# Inferring the basis-set limit along a LiH curve

## Data and model

Let $E_X(R)$ be the correlation energy at bond length $R$ in a basis of cardinal number $X$. All energies are in millihartree. The data were made for this exercise and rounded to 0.01. They describe a model LiH curve, taken to run from ionic at the pivot $R_0$ to covalent at $R_3$.

| Point | $R$ (Å) | $E_2$ | $E_3$ | $E_4$ |
|---|---|---|---|---|
| $R_0$ | 1.6 | -49.23 | -59.06 | -61.73 |
| $R_1$ | 2.6 | -43.72 | -53.22 | – |
| $R_2$ | 3.6 | -37.34 | -46.43 | – |
| $R_3$ | 5.0 | -32.55 | -41.50 | -43.93 |

Assume that the truncation error factorises:

$$E_X(R)=E_\infty(R)\,[1-a(R)g(X)],$$

with $E_\infty<0$, $a>0$, $ag<1$ and $g$ decreasing to zero. We seek $E_\infty(R)$, $a(R)$ and the exponent of an assumed law $g=X^{-p}$. Keep $E_4(R_3)$ aside as a check.

## Correlation scaling

**Predict:** which combination of energies is independent of $R$?

The step $D_X=E_X-E_{X-1}$ equals $E_\infty a\,[g(X-1)-g(X)]$, so the geometry cancels in

$$\rho_X=\frac{D_{X+1}}{D_X}=\frac{g(X)-g(X+1)}{g(X-1)-g(X)}.$$

Define $S_{X,X-1}=E_X/E_{X-1}$. Then $S_{X+1,X}-1=\rho_XD_X/E_X=\rho_X(S_{X,X-1}-1)/S_{X,X-1}$. Eliminating $\rho_X$ between $R$ and $R_0$ gives

$$S_{X+1,X}(R)-1=\frac{[S_{X,X-1}(R)-1]\,[S_{X+1,X}(R_0)-1]}{S_{X,X-1}(R_0)-1}\;\frac{S_{X,X-1}(R_0)}{S_{X,X-1}(R)}.$$

The last factor expands as $1-[a(R)-a(R_0)][g(X-1)-g(X)]+\dots$, and the fraction before it is already of first order in $ag$. To first order the last factor can therefore be dropped, which leaves the **correlation-scaling rule**.

From now on write $D=D_3$ and $\rho=\rho_3$. The pivot gives $\rho$ = 0.2716, so $E_4(R_3)=E_3+\rho D$ is predicted to be -43.93. The first-order rule multiplies the step $\rho D$ by $S_{3,2}(R_3)/S_{3,2}(R_0)$ = 1.063 and gives -44.08.

## Inversion

**Predict:** can two exponents give the same $\rho$?

For the power law,

$$\rho(p)=\frac{3^{-p}-4^{-p}}{2^{-p}-3^{-p}}=\frac{\int_1^{4/3}u^{-p-1}\,du}{\int_{2/3}^{1}u^{-p-1}\,du}.$$

As $p$ grows, the numerator of the last form falls and its denominator rises. A positive root is thus unique, and it exists for $0<\rho<\ln(4/3)/\ln(3/2)$. Here $p$ = 2.700. Solving the model at $X=2,3$ then gives, at each geometry,

$$E_\infty=E_3+\lambda D,\qquad \lambda=\frac{1}{(3/2)^p-1},\qquad a=3^p\left(1-\frac{E_3}{E_\infty}\right),$$

with $\lambda$ = 0.5029.

## Carrying the errors through

Treat rounding errors as independent and uniform over one rounding interval. Their standard deviation $\sigma$ is that interval divided by $\sqrt{12}$, or 0.0029. We work to first order in these errors.

**Predict:** which contributes more to the error of $E_\infty(R_3)$, its own data or the pivot's?

Differentiating $\rho=(E_4-E_3)/(E_3-E_2)$ at the pivot gives

$$\delta\rho=\frac{\delta E_4-(1+\rho)\,\delta E_3+\rho\,\delta E_2}{D(R_0)},\qquad \sigma_\rho=\frac{w\sigma}{|D(R_0)|},$$

where $w^2=1+(1+\rho)^2+\rho^2$. With primes denoting $d/dp$, $\sigma_p=\sigma_\rho/|\rho'|$ = 0.005. Also $\delta\lambda=\kappa\,\delta\rho$, where $\kappa=\lambda'/\rho'=-\lambda(1+\lambda)\ln(3/2)/\rho'$ = 3.10. Hence

$$\delta E_\infty=(1+\lambda)\,\delta E_3-\lambda\,\delta E_2+\kappa D\,\delta\rho.$$

Away from the pivot the three terms are independent:

$$\sigma_\infty^2=\sigma^2[(1+\lambda)^2+\lambda^2]+(\kappa D\sigma_\rho)^2.$$

At $R_3$ the local data contribute 0.0046 to this quadrature sum, and the pivot contributes more, 0.0133. At $R_0$ the terms share data, so collect coefficients before squaring:

$$\sigma_\infty^2(R_0)=\sigma^2\{\kappa^2+[1+\lambda-\kappa(1+\rho)]^2+(\kappa\rho-\lambda)^2\}.$$

| Point | $E_\infty$ | $\sigma_\infty$ | $a$ |
|---|---|---|---|
| $R_0$ | -64.004 | 0.011 | 1.50 |
| $R_1$ | -57.998 | 0.015 | 1.60 |
| $R_2$ | -51.001 | 0.014 | 1.74 |
| $R_3$ | -46.001 | 0.014 | 1.90 |

For the amplitude,

$$\delta a=a\ln 3\,\frac{\delta\rho}{\rho'}+3^p\left(\frac{E_3\,\delta E_\infty}{E_\infty^2}-\frac{\delta E_3}{E_\infty}\right).$$

Substituting $\delta E_\infty$ and collecting terms gives $\sigma_a$ = 0.005 at $R_3$.

The data were generated with the assumed values $p$ = 2.7, $E_\infty$ = -64, -58, -51, -46 and $a$ = 1.50, 1.60, 1.74, 1.90. The exponent and all four limits are recovered within one standard deviation.

The plot below shows $E_\infty(1-aX^{-p})$ against $1/X$ at each geometry, with the inferred $E_\infty$ and $a$ and the common exponent $p$ = 2.700 fixed by the pivot. The curves pass through the nine energies used by construction, and the $R_3$ curve also meets the reserved $E_4(R_3)$. There are no data to the left of $1/X=1/4$, where the assumed power law alone carries each curve to its limit at $1/X=0$.

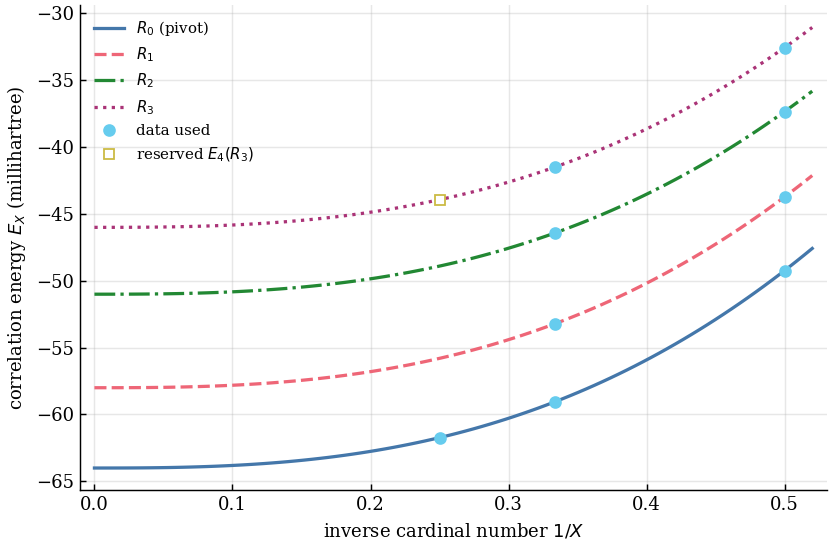

**Predict:** does the reserved energy test the power law?

The residual $E_4-E_3-\rho D$ at $R_3$ is 0.001, within its standard deviation $w\sigma\sqrt{1+D(R_3)^2/D(R_0)^2}$ = 0.006. This checks the factorisation, but $p$ does not enter it. Adding a constant $\gamma$ to $g(2)$, $g(3)$ and $g(4)$, and $\gamma E_\infty a$ to $E_\infty$ at fixed product $E_\infty a$, leaves all the data unchanged. The inferred limits and their errors are therefore conditional on the power law.

## Intrinsic scaling

Now fix geometry and basis, and admit $m$ of the $M$ virtual orbitals. Let $x(m)$ and $y(m)$ be the energy increments from double and triple excitations. Assume a shared truncation function $G$ with $G(M)=0$:

$$x=x_*[1-b_xG(m)],\qquad y=y_*[1-b_yG(m)],\qquad b_xx_*\ne0.$$

**Predict:** what curve does $y$ trace against $x$?

Eliminating $G$ gives a straight line, whatever the form of $G$:

$$y=y_*+c\,(x-x_*),\qquad c=\frac{b_yy_*}{b_xx_*}.$$

Further data, made for the exercise and rounded as before, are $(x_1,y_1)$ = (-47.31, -0.29) at $m=10$, $(x_2,y_2)$ = (-55.12, -0.38) at $m=20$, and $x_*$ = -58.58. With $t=(x_*-x_2)/(x_2-x_1)$,

$$c=\frac{y_2-y_1}{x_2-x_1},\qquad y_*=y_2+t\,(y_2-y_1),$$

$$\delta y_*=(1+t)(\delta y_2-c\,\delta x_2)-t\,(\delta y_1-c\,\delta x_1)+c\,\delta x_*.$$

The variance of $y_*$ is thus $\sigma^2\{(1+c^2)[(1+t)^2+t^2]+c^2\}$. The data give a slope of 0.012 and a full-space triples increment of -0.420 ± 0.004 millihartree for the model.